# Critical-dimension transfer in copolymer hole shrink

A block copolymer that fills a circular template and forms one minority cylinder turns a template of effective diameter $D$ into a core of diameter

$$d=\sqrt{f}\,D .$$

At fixed $f$, a template error $\delta D$ becomes a core error $\delta d=\sqrt f\,\delta D$, and the relative error is unchanged: $\delta d/d=\delta D/D$. This page derives these statements twice, first by counting volume and then by balancing forces.

## Symbols and conventions

- $D_0$ is the diameter of the bare hole, and $b$ is the thickness of the brush on its sidewall. The brush takes up $b$ at each end of a diameter, so the copolymer sees the effective diameter $D=D_0-2b$.
- $f$ is the volume fraction of the minority block in the copolymer, with $0<f<1/2$. Here the copolymer is PS-b-PMMA and PMMA is taken as the minority block.
- $h$ is the depth of the copolymer fill. The core runs through all of it.
- $A=\pi D^2/4$ is the cross-section of the fill, and $a=\pi d^2/4$ is that of the core.
- An error $\delta D$ is a change of diameter that is uniform around the hole and along its depth. After the change the template is again filled.

The example has $D_0=$ 50 nm, $b=$ 3 nm and $f=$ 0.25. The effective diameter is therefore 44 nm, and the result gives a core diameter of 22 nm. Putting the bare diameter into the formula would give 25 nm, because that counts the brush volume as copolymer.

## Route 1: counting the minority volume

Let $\phi(\mathbf r)$ be the local volume fraction of PMMA segments. The densities of both blocks are fixed, and no copolymer enters or leaves during phase separation. The total PMMA volume is then set by the composition:

$$\int_{\text{fill}}\phi\,dV=f\,A\,h .$$

**Step 1: insert the morphology.** All PMMA lies in one straight core with a sharp boundary, so $\phi=1$ in the core and $\phi=0$ in the surrounding PS. The left side becomes the core volume:

$$h\int_0^{d/2}2\pi r\,dr=f\,h\int_0^{D/2}2\pi r\,dr .$$

Here $r$ is measured from the core axis on the left and from the template axis on the right. The two axes need not coincide, because the area of a circle does not depend on where it sits.

**Step 2: solve for the diameter.** The depth cancels, and the integrals give

$$\frac{\pi d^2}{4}=f\,\frac{\pi D^2}{4}
\quad\Longrightarrow\quad d=\sqrt f\,D .$$

The positive root is taken because $d$ is a length. Since $\sqrt f<1$, the core fits inside the template.

**Step 3: change the template.** The same balance holds for a filled template of diameter $D+\delta D$. Subtracting the two results gives

$$\delta d=\sqrt f\,(D+\delta D)-\sqrt f\,D=\sqrt f\,\delta D .$$

There is no higher-order term, since $d$ is linear in $D$. Division by $d=\sqrt f\,D$ gives

$$\frac{\delta d}{d}=\frac{\delta D}{D}.$$

The absolute error shrinks because the whole cross-section is scaled down. The relative error stays because error and diameter are scaled by the same factor.

## Route 2: balancing forces in a compressible fill

This route does not prescribe the core area. Both domains may change their density, and the core boundary moves until the energy is lowest. The stiff limit then gives the diameter.

**Step 1: write the energy.** The template wall and the fill depth are rigid. At their unstrained densities, the PMMA would occupy the area $fA$ and the PS the area $(1-f)A$. If the core has area $a$, the volume strains are

$$\frac{a-fA}{fA}\quad\text{(core)},\qquad
-\frac{a-fA}{(1-f)A}\quad\text{(shell)}.$$

Give both blocks the same bulk modulus $K$, with an energy of $K/2$ times the squared strain per unit unstrained volume. Give the core boundary an interfacial tension $\gamma$. The energy per unit depth is

$$E=\frac K2(a-fA)^2\left[\frac1{fA}+\frac1{(1-f)A}\right]+\gamma\pi d
=\frac{K(a-fA)^2}{2f(1-f)A}+\gamma\pi d .$$

**Step 2: scale it.** Set $x=d/D$, so that $a=x^2A$, and define $\varepsilon=2\gamma/(KD)$. Division by $KA$ gives

$$e(x)=\frac{E}{KA}=\frac{(x^2-f)^2}{2f(1-f)}+2\varepsilon x,\qquad 0\le x\le1 .$$

**Step 3: locate the lowest state.** Let $x_*$ be a point where $e$ is lowest. Its energy cannot exceed that of the trial value $x=\sqrt f$, for which the compression term vanishes:

$$\frac{(x_*^2-f)^2}{2f(1-f)}+2\varepsilon x_*\le2\varepsilon\sqrt f .$$

The second term on the left is not negative, so it may be dropped:

$$|x_*^2-f|\le2f^{3/4}\sqrt{(1-f)\,\varepsilon}.$$

As $K\to\infty$ at fixed $\gamma$ and $D$, $\varepsilon\to0$ and the bound closes on $x_*^2=f$. Hence $d\to\sqrt f\,D$.

**Step 4: find the correction for finite stiffness.** For small enough $\varepsilon$, the bound keeps $x_*$ away from 0 and 1, so the derivative of $e$ vanishes there:

$$x^3-fx+f(1-f)\varepsilon=0 .$$

In terms of the original quantities this is the Laplace balance

$$\frac{K(fA-a)}{f(1-f)A}=\frac{2\gamma}{d}.$$

The left side is the core pressure minus the shell pressure. The interface squeezes the core, so $a<fA$.

At $\varepsilon=0$ the slope of the cubic at $x=\sqrt f$ is $3f-f=2f$, which is not zero. The root therefore continues smoothly from $\sqrt f$, and expansion to first order gives

$$x_*=\sqrt f-\frac{1-f}{2}\,\varepsilon+O(\varepsilon^2),
\qquad
d=\sqrt f\,D-(1-f)\frac{\gamma}{K}+O\!\left(\frac{\gamma^2}{K^2D}\right).$$

For a model fill with an assumed tension of 0.001 N/m and an assumed modulus of 10⁹ Pa, the first-order shift in the example is −7.50 × 10⁻⁴ nm.

**Step 5: change the template.** Hold $f$, $\gamma$ and $K$ fixed. Since $d=D\,x_*(\varepsilon)$ and $\varepsilon$ varies as $1/D$,

$$\frac{dd}{dD}=x_*-\varepsilon\frac{dx_*}{d\varepsilon}
=\sqrt f+O(\varepsilon^2).$$

The first-order shift of $d$ does not depend on $D$, so it drops out of the slope. In the stiff limit the slope is $\sqrt f$ for every $D$. Integration over a change of template gives $\delta d=\sqrt f\,\delta D$, and division by $d=\sqrt f\,D$ gives $\delta d/d=\delta D/D$.

## What each route assumes

Both routes share these premises:

1. The template is circular, has vertical walls and is filled with copolymer of one composition $f$.
2. One straight core of circular section runs through the full depth and contains all the PMMA. There are no PMMA layers at the wall, floor or top surface.
3. The brush has uniform thickness, and the copolymer does not penetrate it.
4. The core boundary is sharp.

Neither route shows that this morphology forms. Neither fixes the position of the core axis, so the result concerns size and gives no placement error.

**Route 1 adds fixed densities.** It needs no interfacial tension, elastic constant or energy minimum. If the morphology is given, the volume count settles the diameter whether or not the state is in equilibrium.

**Route 2 adds equilibrium.** It needs a lowest-energy core size, a quadratic compression energy with one modulus, and a tension that does not depend on curvature. Fixed densities are then reached as the limit $K\to\infty$. Chain stretching is left out of $E$. Adding a continuous, non-negative stretching energy $w(a)$ that does not depend on $K$ changes the correction at finite $K$, but not the limiting diameter. The comparison in Step 3 then reads

$$\frac{K(a_*-fA)^2}{2f(1-f)A}\le \gamma\pi\sqrt f\,D+w(fA),$$

where $a_*$ is the core area of lowest energy. The right side stays finite while $K$ grows, so $a_*\to fA$.

Two of the shared premises can be relaxed within the volume count.

**A diffuse boundary.** Let $\phi$ fall linearly from 1 to 0 across a radial width $w_i$ centred on the diameter $d_m$, with the whole profile inside the fill. Integrating $\phi$ over the section gives $\pi(d_m^2/4+w_i^2/12)$. Setting this equal to $f\pi D^2/4$ gives

$$d_m=\sqrt{fD^2-\frac{w_i^2}{3}},\qquad
\frac{dd_m}{dD}=\frac{fD}{d_m}.$$

For an assumed width of 5 nm, the midpoint diameter is 21.8 nm and the slope is 0.504. The sharp-boundary rule gives 22 nm and 0.500. If $d$ is instead defined as the diameter of a sharp core with the same PMMA volume, $d=\sqrt f\,D$ holds for the diffuse profile too.

The slope $dd_m/dD$ is plotted against the effective diameter $D$ at fixed $f=$ 0.25, for boundary widths of 5 nm and 10 nm and for a sharp boundary. A diffuse boundary raises the slope above $\sqrt f$, most strongly for a wide boundary in a small template. As $D$ grows, both diffuse curves approach the sharp-boundary value.

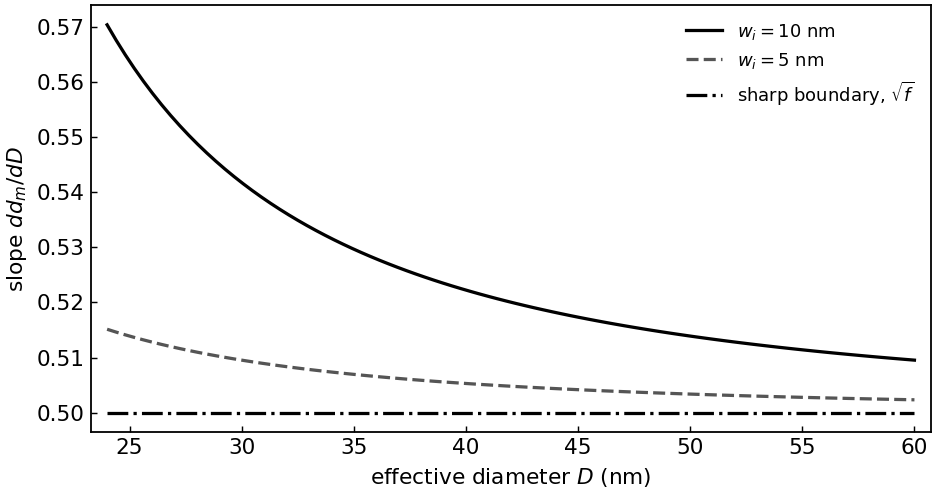

**A tapered wall.** Let the effective diameter change linearly by $\tau$ from floor to mouth, with mean $D$, while the core stays straight. The mean of the squared diameter over the depth is $D^2+\tau^2/12$, so

$$d=\sqrt{f\left(D^2+\frac{\tau^2}{12}\right)}.$$

With $\tau=$ 4 nm in the example, the core is wider than in a vertical hole of the same mean diameter by 0.00757 nm.

## Error budget for the example

Errors may enter through the bare hole, the brush or the composition. With $d=\sqrt f\,(D_0-2b)$, the first-order change is

$$\delta d=\sqrt f\,\delta D_0-2\sqrt f\,\delta b+\frac{D}{2\sqrt f}\,\delta f .$$

The table uses error sizes chosen for the exercise.

| Source | Input change | Change of $d$ |
|---|---:|---:|
| Bare hole diameter | +2 nm | 1 nm |
| Brush thickness | +0.5 nm | −0.500 nm |
| Minority fraction | +0.01 | 0.440 nm |

If these input changes are standard deviations of uncorrelated errors, their contributions add in squares. The standard deviation of $d$ is then 1.20 nm to first order.

**Name the diameter behind a percentage.** At fixed $b$ and $f$,

$$\frac{\delta d}{d}=\frac{\delta D_0}{D_0-2b}
=\frac{D_0}{D_0-2b}\,\frac{\delta D_0}{D_0}.$$

The hole error in the table is 4 % of the bare diameter and 4.55 % of the effective diameter. The core error is 4.55 % of $d$. The relative error is therefore unchanged with respect to the effective diameter, but grows by a factor of 1.14 with respect to the bare diameter.

**Count the brush twice.** A brush error acts at both ends of the diameter, so its coefficient is $-2\sqrt f$. For this composition the coefficient is −1: a brush that is too thick makes the core too narrow by the same amount.

**Keep composition separate.** At fixed $D$, the relation $\delta d/d=\delta f/(2f)$ holds to first order. A relative composition error thus enters the core diameter at half its size, and shrinking the template does not change that fraction.